Question: Why is the tail correction to μ exactly 2u_tail, while the one to P is not ρu_tail? And what changes in a mixture?

I run canonical Monte Carlo for a compressed process-gas mixture, equimolar CH4–CO2, with one Lennard-Jones site per molecule and Lorentz–Berthelot rules. The potential is cut at r_c. For one component, with x = σ/r_c, I have these corrections in my notes:

u_tail = (8/3)π ρ ε σ³ (x⁹/3 − x³) per particle
P_tail = (16/3)π ρ² ε σ³ (2x⁹/3 − x³)
μ_tail = 2 u_tail

Where do they come from? If I treat N u_tail as a free energy and differentiate with respect to V, I get ρu_tail, which is not P_tail. Do I then use 2u_tail for both species? And for which power laws does such a correction exist at all?

Answer

In short: μ_tail has the factor 2 because the tail energy is quadratic in the particle numbers. P_tail and ρu_tail correct two different pressures. In a mixture each species has its own μ_tail, and 2u_tail is their mole-fraction average. For u ∝ r⁻ⁿ in d dimensions a finite correction requires n > d.

1. Premises and notation

Species i has N_i particles in the volume V, with ρ_i = N_i/V, ρ = Σ_i ρ_i and mole fraction y_i = ρ_i/ρ. Sums over i and j run over all ordered pairs of species, including i = j. An integral from r_c to ∞ is written ∫_c. A prime means d/dr, and β = 1/(k_B T).

(a) The fluid is homogeneous and isotropic, and the energy is a sum of central pair potentials u_ij(r) = u_ji(r). The thermodynamic limit is taken, so N_i − 1 may be replaced by N_i.

(b) The simulation counts pairs with r < r_c, without shifting the potential. Its energy is U_tr, and configurations have the weight exp(−βU_tr).

(c) Beyond the cutoff there is no pair correlation: g_ij(r) = 1 for r > r_c.

(d) In each configuration the energy of the pairs beyond r_c is replaced by its mean, U_tail.

At fixed N_i, V and T, premise (d) multiplies every weight by the same factor exp(−βU_tail). This factor cancels in averages, so the structure inside r_c is the same with and without the tail.

2. Energy

Around a particle of species i, the mean number of j particles between r and r + dr is ρ_j g_ij(r) 4πr² dr. By (c), g_ij = 1 in the tail. Summing over all particles counts each pair twice, hence a factor 1/2:

U_tail = (1/2) Σ_ij N_i ρ_j ∫_c 4πr² u_ij dr.

Define the pair coefficient

A_ij = 2π ∫_c r² u_ij(r) dr.

Then

U_tail = (1/V) Σ_ij N_i N_j A_ij,  (1)

u_tail = U_tail/N = ρ Σ_ij y_i y_j A_ij.  (2)

For Lennard-Jones, u = 4ε[(σ/r)¹² − (σ/r)⁶]. I drop the species indices while integrating:

A = 8πε ∫_c (σ¹² r⁻¹⁰ − σ⁶ r⁻⁴) dr
 = 8πε [σ¹²/(9r_c⁹) − σ⁶/(3r_c³)]
 = (8/3)π ε σ³ (x⁹/3 − x³).  (3)

With one component, u_tail = ρA, which is your first formula.

3. Pressure

The virial theorem for the full potential gives

P = ρk_B T − (1/3) ⟨Σ_pairs r u′(r)⟩/V.

The pairs with r < r_c are the virial sum that the simulation evaluates. By (d), their average is unchanged by the tail. The remaining pairs are counted as in section 2. There are (1/2) V ρ_i ρ_j 4πr² dr of them for each ordered pair of species, so

P_tail = Σ_ij ρ_i ρ_j B_ij, with B_ij = −(2π/3) ∫_c r³ u′_ij dr.  (4)

For Lennard-Jones,

r³u′ = 4ε(−12σ¹² r⁻¹⁰ + 6σ⁶ r⁻⁴),

∫_c r³u′ dr = 4εσ³(−4x⁹/3 + 2x³),

and therefore

B = (16/3)π ε σ³ (2x⁹/3 − x³).  (5)

With one component, P_tail = ρ²B, which is your second formula.

4. Chemical potential

By (d), the configuration integral acquires the factor exp(−βU_tail), which does not depend on the coordinates. Taking −k_B T times the logarithm of the partition function gives

F = F_tr + U_tail.  (6)

The tail thus changes the free energy and the energy by the same amount and leaves the entropy at given N_i, V and T unchanged.

Now differentiate (1) with respect to N_i at fixed V, T, r_c and the other particle numbers. N_i occurs once as the first factor and once as the second, and A_ij = A_ji, so

μ_i,tail = 2 Σ_j ρ_j A_ij.  (7)

With one component this is 2ρA = 2u_tail, your third formula.

The same result follows for Widom test-particle insertion. Adding one particle of species i changes (1) by

ΔU_tail = 2 Σ_j ρ_j A_ij + A_ii/V.

The last term vanishes in the thermodynamic limit. The rest is constant and leaves the average of exp(−βΔU) as a factor, so it adds directly to μ_i.

This also shows what the 2 means. Since 2A_ij = ∫_c 4πr² u_ij dr, the inserted particle brings its whole interaction with the surroundings. The energy per particle contains half of each pair interaction, because the pair is shared.

In a mixture, multiply (7) by y_i and sum:

Σ_i y_i μ_i,tail = 2ρ Σ_ij y_i y_j A_ij = 2u_tail.  (8)

So 2u_tail is the average over the species. The individual values follow from (7), and they differ whenever the sums Σ_j ρ_j A_ij differ.

5. Why P_tail is not ρu_tail

Integrate (4) by parts. For Lennard-Jones, r³u → 0 as r → ∞, so

B_ij = A_ij + (2π/3) r_c³ u_ij(r_c).  (9)

Hence

P_tail = ρu_tail + (2π/3) r_c³ Σ_ij ρ_i ρ_j u_ij(r_c).  (10)

The surface term in (10) is what your volume derivative lacks. It comes from what is held fixed.

First hold r_c fixed. From (1),

−(∂U_tail/∂V) = (1/V²) Σ_ij N_i N_j A_ij = ρu_tail.

By (6), this is the correction to −(∂F_tr/∂V) at fixed r_c, the thermodynamic pressure of the truncated model. It agrees with the Euler relation PV = Σ_i μ_i N_i − F: per volume, the tail parts on the right are 2ρu_tail − ρu_tail = ρu_tail.

The virial sum is a different derivative. Write each pair distance as r = sV^(1/3) and dilate the box at fixed s. One pair energy then contributes

−du/dV = −(1/3) r u′(r)/V.

Summing this over an unchanged list of counted pairs gives the virial sum. But an unchanged list means that a pair at the cutoff stays at the cutoff, so r_c grows as V^(1/3).

The tail must be differentiated along the same path. The two ingredients are

dA_ij/dr_c = −2πr_c² u_ij(r_c) and dr_c/dV = (1/3) r_c/V.

With them,

−dU_tail/dV = Σ_ij ρ_i ρ_j [A_ij + (2π/3) r_c³ u_ij(r_c)] = Σ_ij ρ_i ρ_j B_ij = P_tail.

So there are two matched pairs:

• virial sum over r < r_c: add P_tail;
• −(∂F_tr/∂V) at fixed r_c: add ρu_tail.

If your code evaluates r u′ over the counted pairs, use P_tail.

6. Which power laws have a tail correction?

Take one component in d dimensions, with u = C/rⁿ beyond r_c and C ≠ 0. A shell has the measure S_d r^(d−1) dr, where S_d = 2π^(d/2)/Γ(d/2). This gives S_3 = 4π. Stop the integral at a large radius R:

u_tail(R) = (1/2) ρ S_d C ∫ r^(d−1−n) dr, from r_c to R.

For n ≠ d the integral is [r_c^(d−n) − R^(d−n)]/(n − d). For n = d it is ln(R/r_c). As R → ∞ there are three cases:

• n > d: R^(d−n) → 0, and the correction is finite;
• n = d: the logarithm grows without bound;
• n < d: R^(d−n) grows without bound.

A finite correction therefore exists if and only if n > d, and then

u_tail = ρ S_d C r_c^(d−n) / [2(n − d)].  (11)

The d-dimensional virial theorem has the factor 1/d in place of 1/3. Since r u′ = −n u for a power law,

P_tail = (n/d) ρ u_tail.  (12)

The convergence condition for P_tail is thus the same.

Equation (12) checks the Lennard-Jones result term by term. In three dimensions the r⁻¹² part gets the factor 4 and the r⁻⁶ part the factor 2:

ρ (8/3)π ρ ε σ³ (4x⁹/3 − 2x³) = (16/3)π ρ² ε σ³ (2x⁹/3 − x³).

This is your P_tail again.

7. Numbers for the equimolar CH4–CO2 mixture

Let 1 = CH4 and 2 = CO2. The conditions are T = 300 K, total number density ρ = 6 nm⁻³ and r_c = 1.2 nm for all pairs.

Each molecule is modelled as one Lennard-Jones sphere without charges. The assumed parameters are

CH4: ε_11/k_B = 150 K, σ_11 = 0.37 nm
CO2: ε_22/k_B = 230 K, σ_22 = 0.38 nm

The results below belong to this model.

The Lorentz–Berthelot rules give the unlike pair:

σ_12 = (σ_11 + σ_22)/2 = 0.375 nm
ε_12 = √(ε_11 ε_22), so ε_12/k_B = 186 K

Each pair has its own x_ij = σ_ij/r_c. Equation (3), multiplied by ρ, gives

ρA_11 = −0.964 meV
ρA_12 = −1.29 meV
ρA_22 = −1.74 meV

With y_1 = y_2 = 1/2, equation (2) becomes

u_tail = (ρA_11 + 2ρA_12 + ρA_22)/4 = −1.32 meV per molecule.

Equation (7) becomes

μ_1,tail = ρA_11 + ρA_12 = −2.26 meV for CH4,
μ_2,tail = ρA_12 + ρA_22 = −3.03 meV for CO2.

Their mean is −2.64 meV, equal to 2u_tail as (8) requires. Using 2u_tail for both species would make the CH4 correction too negative and the CO2 correction not negative enough, each by 0.385 meV.

The plot below shows both μ_i,tail and 2u_tail against the mole fraction of CO2, with ρ = 6 nm⁻³ and r_c = 1.2 nm held fixed. The curve of 2u_tail meets that of CH4 in pure CH4 and that of CO2 in pure CO2. At every composition in between it lies between the two, so it is the correction for neither species.

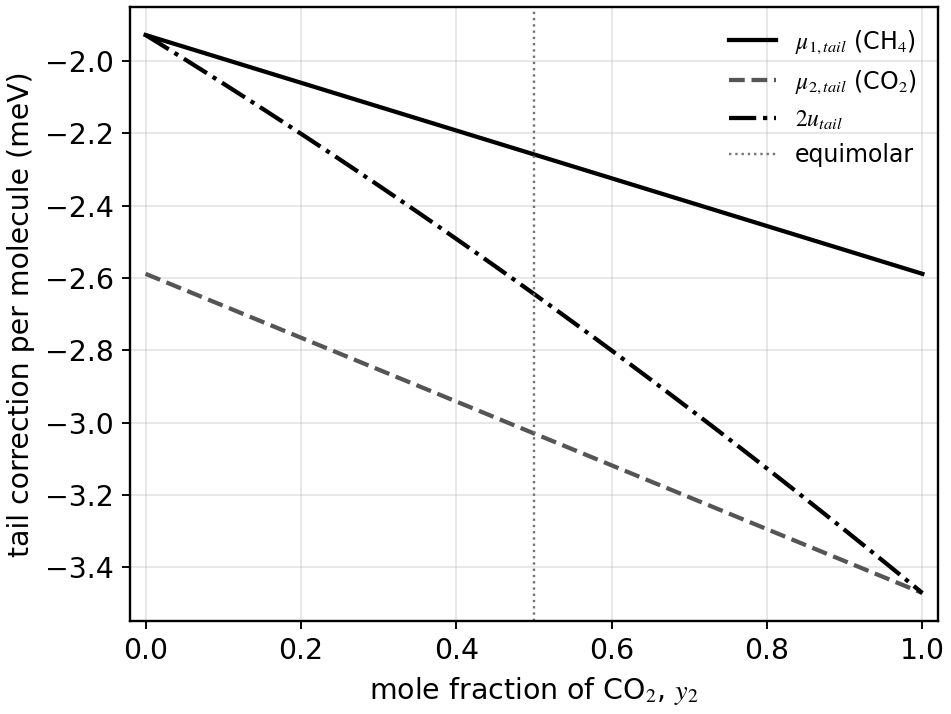

For the pressure, (4) and (5) give

P_tail = (ρ²/4)(B_11 + 2B_12 + B_22) = −2.54 MPa.

The ideal term ρk_B T is 24.9 MPa, so the correction amounts to 10.2 percent of it in magnitude. The fixed-cutoff quantity is ρu_tail = −1.27 MPa, and the ratio P_tail/(ρu_tail) is 1.9994. Adding ρu_tail to the virial sum by mistake would leave this model's pressure too high by 1.27 MPa.